\section*{Carbon enhancement of oxide chlorination}

\subsection*{1. Premises and conventions}

A solid oxide $\mathrm{MO}_y$ is etched by chlorine to the gas $\mathrm{MCl}_n$, with $y,n>0$. The oxygen set free is taken up by solid carbon. The aim is the equilibrium pressure of $\mathrm{MCl}_n$ in terms of the chlorine and carbon monoxide pressures.

\begin{enumerate}
\item Temperature $T$ and total pressure are uniform and fixed.
\item The gas is ideal. Its species are $\mathrm{MCl}_n$, $\mathrm{Cl_2}$, $\mathrm{O_2}$, $\mathrm{CO}$ and $\mathrm{CO_2}$.
\item Oxide and carbon are separate, pure bulk solids. Both remain present, and no other condensed phase forms. Their chemical potentials are taken at the standard pressure $p^\circ$, so their activities are 1.
\item Each symbol $p_i$ denotes a partial pressure divided by $p^\circ=$ 100 kPa. All equilibrium constants are therefore dimensionless.
\end{enumerate}

The subscripts M, Cl and O on $p$ stand for $\mathrm{MCl}_n$, $\mathrm{Cl_2}$ and $\mathrm{O_2}$. The reactions, written for one mole of oxide, of carbon monoxide and of carbon dioxide, are
\begin{align}
\mathrm{MO}_y+\tfrac n2\,\mathrm{Cl_2}&=\mathrm{MCl}_n+\tfrac y2\,\mathrm{O_2}, & &K, \tag{1}\\
\mathrm{C}+\tfrac12\,\mathrm{O_2}&=\mathrm{CO}, & &K_c, \tag{2}\\
\mathrm{C}+\mathrm{O_2}&=\mathrm{CO_2}, & &K_2. \tag{3}
\end{align}

\subsection*{2. Mass action from the Gibbs energy}

For an ideal gas species,
\begin{equation}
\mu_i=\mu_i^\circ(T)+RT\ln p_i . \tag{4}
\end{equation}
Let a reaction with stoichiometric numbers $\nu_i$ (products positive) advance by $d\xi$, so that $dn_i=\nu_i\,d\xi$. The Gibbs energy $G=\sum_i n_i\mu_i$, summed over gases and solids, changes by
\begin{equation}
dG=\sum_i\mu_i\,dn_i+\sum_i n_i\,d\mu_i . \tag{5}
\end{equation}
The second sum vanishes. The solids have fixed $\mu_i$. For the gases $p_i=Pn_i/N$, with $N$ the total gas amount and $P$ the fixed total pressure divided by $p^\circ$, hence
\begin{equation}
\sum_{\rm gas}n_i\,d\ln p_i=\sum_{\rm gas}n_i\left(\frac{dn_i}{n_i}-\frac{dN}{N}\right)=dN-dN=0 . \tag{6}
\end{equation}
With (4), what remains is
\begin{equation}
\frac{dG}{d\xi}=\sum_i\nu_i\mu_i=\Delta G^\circ+RT\ln Q=RT\ln\frac{Q}{K_r}, \tag{7}
\end{equation}
where
\begin{equation}
Q=\prod_{\rm gas}p_i^{\nu_i},\qquad K_r=e^{-\Delta G^\circ/RT},\qquad \Delta G^\circ=\sum_i\nu_i\mu_i^\circ . \tag{8}
\end{equation}

All reactants and products are present, so $\xi$ can move either way. A minimum of $G$ then requires $dG/d\xi=0$, which is $Q=K_r$. The extents of (1), (2) and (3) are independent, because each reaction forms a product that the other two lack. The condition therefore holds for each reaction separately:
\begin{equation}
K=\frac{p_{\rm M}\,p_{\rm O}^{\,y/2}}{p_{\rm Cl}^{\,n/2}},\qquad
K_c=\frac{p_{\rm CO}}{p_{\rm O}^{\,1/2}},\qquad
K_2=\frac{p_{\rm CO_2}}{p_{\rm O}} . \tag{9}
\end{equation}

\subsection*{3. Eliminating oxygen}

The first relation in (9) gives
\begin{equation}
p_{\rm M}=K\,p_{\rm Cl}^{\,n/2}\left(p_{\rm O}^{\,1/2}\right)^{-y}. \tag{10}
\end{equation}
Carbon saturation fixes the oxygen pressure through the second relation:
\begin{equation}
p_{\rm O}^{\,1/2}=\frac{p_{\rm CO}}{K_c}. \tag{11}
\end{equation}
Substituting (11) into (10),
\begin{equation}
\boxed{\,p_{\rm M}=K\,K_c^{\,y}\;p_{\rm Cl}^{\,n/2}\;p_{\rm CO}^{-y}\,} \tag{12}
\end{equation}

The same law follows from the sum of (1) and $y$ times (2):
\begin{equation}
\mathrm{MO}_y+\tfrac n2\,\mathrm{Cl_2}+y\,\mathrm{C}=\mathrm{MCl}_n+y\,\mathrm{CO}. \tag{13}
\end{equation}
Standard Gibbs energies add, so its constant is
\begin{equation}
K'=\exp\!\left[-\frac{\Delta G^\circ+y\,\Delta G_c^\circ}{RT}\right]=K\,K_c^{\,y}. \tag{14}
\end{equation}
Here $\Delta G^\circ$ belongs to (1) and $\Delta G_c^\circ$ to (2).

Carbon dioxide does not enter (12). Its formation changes the value of $p_{\rm CO}$ that a given feed produces, but not the relation among the three pressures.

\subsection*{4. Consequences}

\paragraph{Direction of etching.} Apply (7) to reaction (13). For given pressures,
\begin{equation}
\frac{dG}{d\xi}=RT\ln\frac{p_{\rm M}\,p_{\rm CO}^{\,y}}{K'\,p_{\rm Cl}^{\,n/2}} . \tag{15}
\end{equation}
If $p_{\rm M}$ lies below the right side of (12), the derivative is negative and consumption of oxide lowers $G$. If it lies above, deposition of oxide and carbon by the reverse of (13) lowers $G$.

\paragraph{Enhancement factor.} Compare a carbon-free gas of oxygen pressure $p_{\rm O}^{\rm ref}$ with a carbon-saturated gas at the same $T$ and $p_{\rm Cl}$. Dividing (12) by (10) gives
\begin{equation}
E=\left(\frac{K_c\sqrt{p_{\rm O}^{\rm ref}}}{p_{\rm CO}}\right)^{y}. \tag{16}
\end{equation}
By (11) this is $(p_{\rm O}^{\rm ref}/p_{\rm O})^{y/2}$, with $p_{\rm O}$ the oxygen pressure over carbon. Carbon raises the chloride pressure when it holds oxygen below the reference pressure. It leaves $K$ unchanged.

\paragraph{Undersaturated gas.} Suppose solid carbon is absent and the gas species are in mutual equilibrium. Define the carbon activity $a_{\rm C}$ by $\mu_{\rm C}=\mu_{\rm C}^\circ+RT\ln a_{\rm C}$. Reactions (2) and (3) then give
\begin{equation}
p_{\rm CO}=K_c\,a_{\rm C}\,p_{\rm O}^{\,1/2},\qquad p_{\rm CO_2}=K_2\,a_{\rm C}\,p_{\rm O}. \tag{17}
\end{equation}
The first relation replaces $K_c$ by $K_c a_{\rm C}$ in (12). Squaring it and dividing by the second gives
\begin{equation}
a_{\rm C}=\frac{K_2}{K_c^2}\,\frac{p_{\rm CO}^2}{p_{\rm CO_2}} . \tag{18}
\end{equation}
Hence
\begin{equation}
p_{\rm M}=K\left(\frac{K_2}{K_c}\right)^{y}p_{\rm Cl}^{\,n/2}\left(\frac{p_{\rm CO}}{p_{\rm CO_2}}\right)^{y}. \tag{19}
\end{equation}
At fixed $p_{\rm Cl}$ and $p_{\rm CO}$, an activity $a_{\rm C}<1$ lowers the chloride pressure by the factor $a_{\rm C}^{\,y}$.

\paragraph{Temperature.} The Gibbs--Helmholtz relation is $d(\Delta G^\circ/T)/dT=-\Delta H^\circ/T^2$. With (12) and (14), at fixed $p_{\rm Cl}$ and $p_{\rm CO}$,
\begin{equation}
\frac{\partial\ln p_{\rm M}}{\partial T}=\frac{\Delta H^\circ+y\,\Delta H_c^\circ}{RT^2}. \tag{20}
\end{equation}
At fixed $p_{\rm Cl}$ and $p_{\rm O}$, equation (10) gives $\Delta H^\circ/RT^2$ instead. A sufficiently exothermic carbon reaction therefore reverses the sign of the temperature dependence of an endothermic chlorination.

\subsection*{5. Chloride pressure from a pure chlorine feed}

Equation (12) contains two pressures that the reaction itself changes. A feed condition closes the problem. Pure $\mathrm{Cl_2}$ enters in steady flow, and the gas leaves in equilibrium with the solids at total pressure $P$ (divided by $p^\circ$). All gas species leave at one common velocity, so their molar flows are proportional to their partial pressures. Write $x=p_{\rm M}$.

\paragraph{Without carbon.} Each mole of chloride is accompanied by $y/2$ moles of $\mathrm{O_2}$. Thus
\begin{equation}
p_{\rm O}=\tfrac y2x,\qquad p_{\rm Cl}=P-\left(1+\tfrac y2\right)x, \tag{21}
\end{equation}
and (9) becomes
\begin{equation}
\left(\tfrac y2\right)^{y/2}x^{1+y/2}=K\left[P-\left(1+\tfrac y2\right)x\right]^{n/2}. \tag{22}
\end{equation}
As $x$ runs from zero to $P/(1+y/2)$, the left side rises from zero and the right side falls to zero. There is one root. For $y=2$, $n=4$, the positive square root of (22) is $x=\sqrt K\,(P-2x)$, so
\begin{equation}
x_0=\frac{\sqrt K\,P}{1+2\sqrt K}. \tag{23}
\end{equation}

\paragraph{With carbon.} Put $w=p_{\rm CO}$. By (9), $p_{\rm O}=w^2/K_c^2$ and $p_{\rm CO_2}=K_2w^2/K_c^2$. Both molecules carry two oxygen atoms, so their sum suffices:
\begin{equation}
p_{\rm O}+p_{\rm CO_2}=\beta w^2,\qquad \beta=\frac{1+K_2}{K_c^2}. \tag{24}
\end{equation}
All oxygen in the gas comes from the oxide, which supplies $y$ atoms per chloride molecule. The oxygen balance and the pressure sum are
\begin{equation}
yx=w+2\beta w^2,\qquad p_{\rm Cl}=P-x-w-\beta w^2, \tag{25}
\end{equation}
and (12) supplies the last condition:
\begin{equation}
x\,w^{y}=K'\,p_{\rm Cl}^{\,n/2}. \tag{26}
\end{equation}
With (25) inserted, the left side of (26) rises from zero with $w$, while the right side falls to zero where $p_{\rm Cl}=0$. Again there is one root.

For $y=2$, $n=4$, equation (25) gives $x=w/2+\beta w^2$, and (26) gives
\begin{equation}
p_{\rm Cl}=w\sqrt{\frac{x}{K'}} . \tag{27}
\end{equation}
The pressure sum then fixes $w$:
\begin{equation}
P=\tfrac32w+2\beta w^2+w\sqrt{\frac{w/2+\beta w^2}{K'}} . \tag{28}
\end{equation}

Bounds follow without solving (28). Its terms are positive, so $w<2P/3$. Replacing $\beta w^2$ by $x-w/2$ in the pressure sum yields
\begin{equation}
P=2x+\tfrac12w+p_{\rm Cl}. \tag{29}
\end{equation}
Therefore
\begin{equation}
\frac P3-\frac{p_{\rm Cl}}2<x<\frac P2,\qquad
p_{\rm Cl}<\frac{2P}{3}\sqrt{\frac{P}{2K'}} . \tag{30}
\end{equation}
The second bound inserts $w<2P/3$ and $x<P/2$ into (27). As $K'$ grows at fixed $P$, the residual chlorine pressure tends to zero, and the chloride pressure is confined between $P/3$ and $P/2$.

\paragraph{Oxide removed.} Each chloride molecule contains the chlorine of $n/2$ molecules of $\mathrm{Cl_2}$. The oxide removed per mole of $\mathrm{Cl_2}$ fed is therefore
\begin{equation}
\phi=\frac{x}{p_{\rm Cl}+\frac n2x}. \tag{31}
\end{equation}
If an amount $N_{\rm Cl}$ of $\mathrm{Cl_2}$ passes over a film of area $A$ and removal is uniform, the depth removed is
\begin{equation}
d=\frac{\phi\,N_{\rm Cl}V_m}{A},\qquad V_m=\frac{N_{\rm A}a^2c}{Z}. \tag{32}
\end{equation}
The molar volume $V_m$ is written for a tetragonal cell with edges $a$, $c$ and $Z$ formula units.

\subsection*{6. Numerical illustration: $\mathrm{TiO_2}$, carbon and $\mathrm{TiCl_4}$}

Here $y=2$ and $n=4$:
\begin{equation}
\mathrm{TiO_2}+2\,\mathrm{Cl_2}+2\,\mathrm{C}=\mathrm{TiCl_4}+2\,\mathrm{CO},\qquad
p_{\rm TiCl_4}=K K_c^2\,\frac{p_{\rm Cl}^2}{p_{\rm CO}^2}. \tag{33}
\end{equation}

The temperature is 1000 K and the total pressure 100 kPa. The reaction enthalpies and entropies below are assumed, independent of temperature, and enter through $\Delta G^\circ=\Delta H^\circ-T\Delta S^\circ$. The resulting pressures and depths belong to this model.

\begin{center}
\begin{tabular}{lccc}
Reaction & $\Delta H^\circ$ (kJ/mol) & $\Delta S^\circ$ (J/(mol K)) & constant\\
\hline
(1) & 180 & 60 & $K=$ 5.39 × 10⁻⁷\\
(2) & −110 & 90 & $K_c=$ 2.80 × 10¹⁰\\
(3) & −395 & 1 & $K_2=$ 4.84 × 10²⁰
\end{tabular}
\end{center}

Equation (14) gives $K'=$ 4.22 × 10¹⁴, and (24) gives $\beta=$ 0.618. The root of (28) is $w=$ 0.478. Equations (23), (25) and (27) then yield the exit gas:

\begin{center}
\begin{tabular}{lcc}
Partial pressure (kPa) & without carbon & with carbon\\
\hline
$\mathrm{TiCl_4}$ & 0.0733 & 38.0\\
$\mathrm{Cl_2}$ & 99.9 & 1.44 × 10⁻⁶\\
$\mathrm{O_2}$ & 0.0733 & 2.92 × 10⁻²⁰\\
$\mathrm{CO}$ & 0 & 47.8\\
$\mathrm{CO_2}$ & 0 & 14.1
\end{tabular}
\end{center}

Inserting the tabulated $\mathrm{Cl_2}$ and $\mathrm{CO}$ pressures, before rounding, into (33) returns 38.0 kPa of $\mathrm{TiCl_4}$, in agreement with the oxygen balance. Carbon raises the chloride pressure by a factor of 519. This factor compares two feeds with different residual chlorine, whereas (16) compares gases at equal chlorine pressure.

The plot below shows the exit pressure of $\mathrm{TiCl_4}$ for both feeds as the temperature varies, with the total pressure held at 100 kPa and the assumed reaction enthalpies and entropies unchanged. Without carbon the pressure rises steeply on heating, while with carbon it falls slightly and stays between $P/3$ and $P/2$. The enhancement is therefore largest at the cold end.

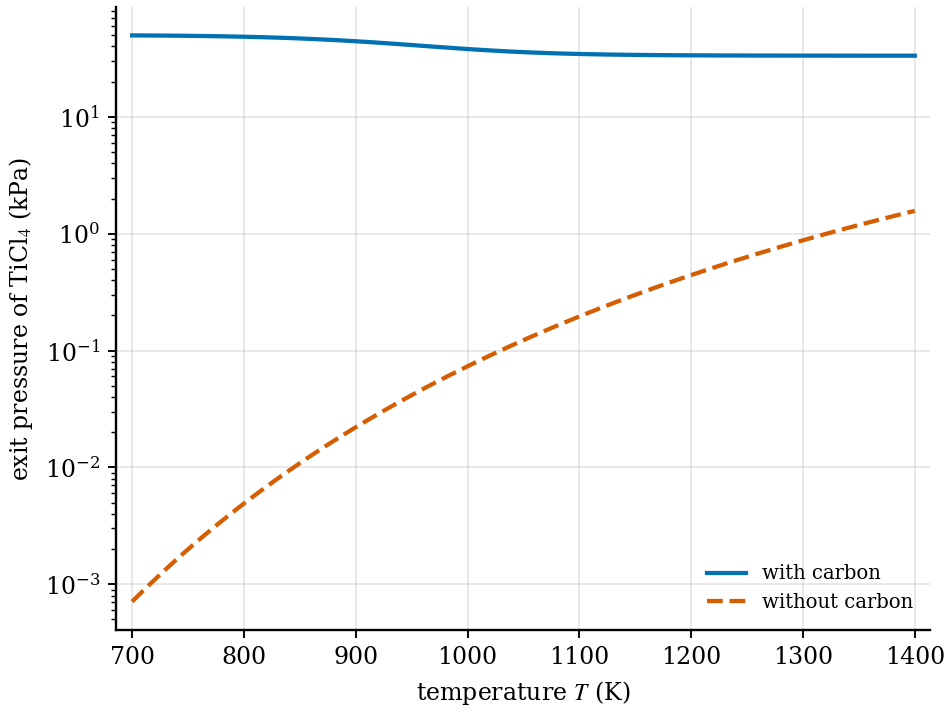

The carbon consumed per mole of oxide is $(p_{\rm CO}+p_{\rm CO_2})/x=$ 1.63 mol. It is below 2 because part of the oxygen leaves as $\mathrm{CO_2}$.

The enthalpy sum in (20) is −40 kJ/mol. At fixed $\mathrm{Cl_2}$ and $\mathrm{CO}$ pressures, heating thus lowers the equilibrium $\mathrm{TiCl_4}$ pressure of the model. At fixed $\mathrm{Cl_2}$ and $\mathrm{O_2}$ pressures, heating raises it.

For the depth, take a rutile film with $a=$ 4.59308 \AA{} and $c=$ 2.95889 \AA{} at 295 K (compiled values, Burdett 1987) and $Z=$ 2. Thickness and area are counted at that temperature. Then $V_m=$ 18.8 cm$^3$/mol. A dose of 0.001 mol $\mathrm{Cl_2}$ passes over 100 cm$^2$ of film, with both solids in excess. Equations (31) and (32) give a removed depth of 1.38 nm without carbon and 940 nm with carbon.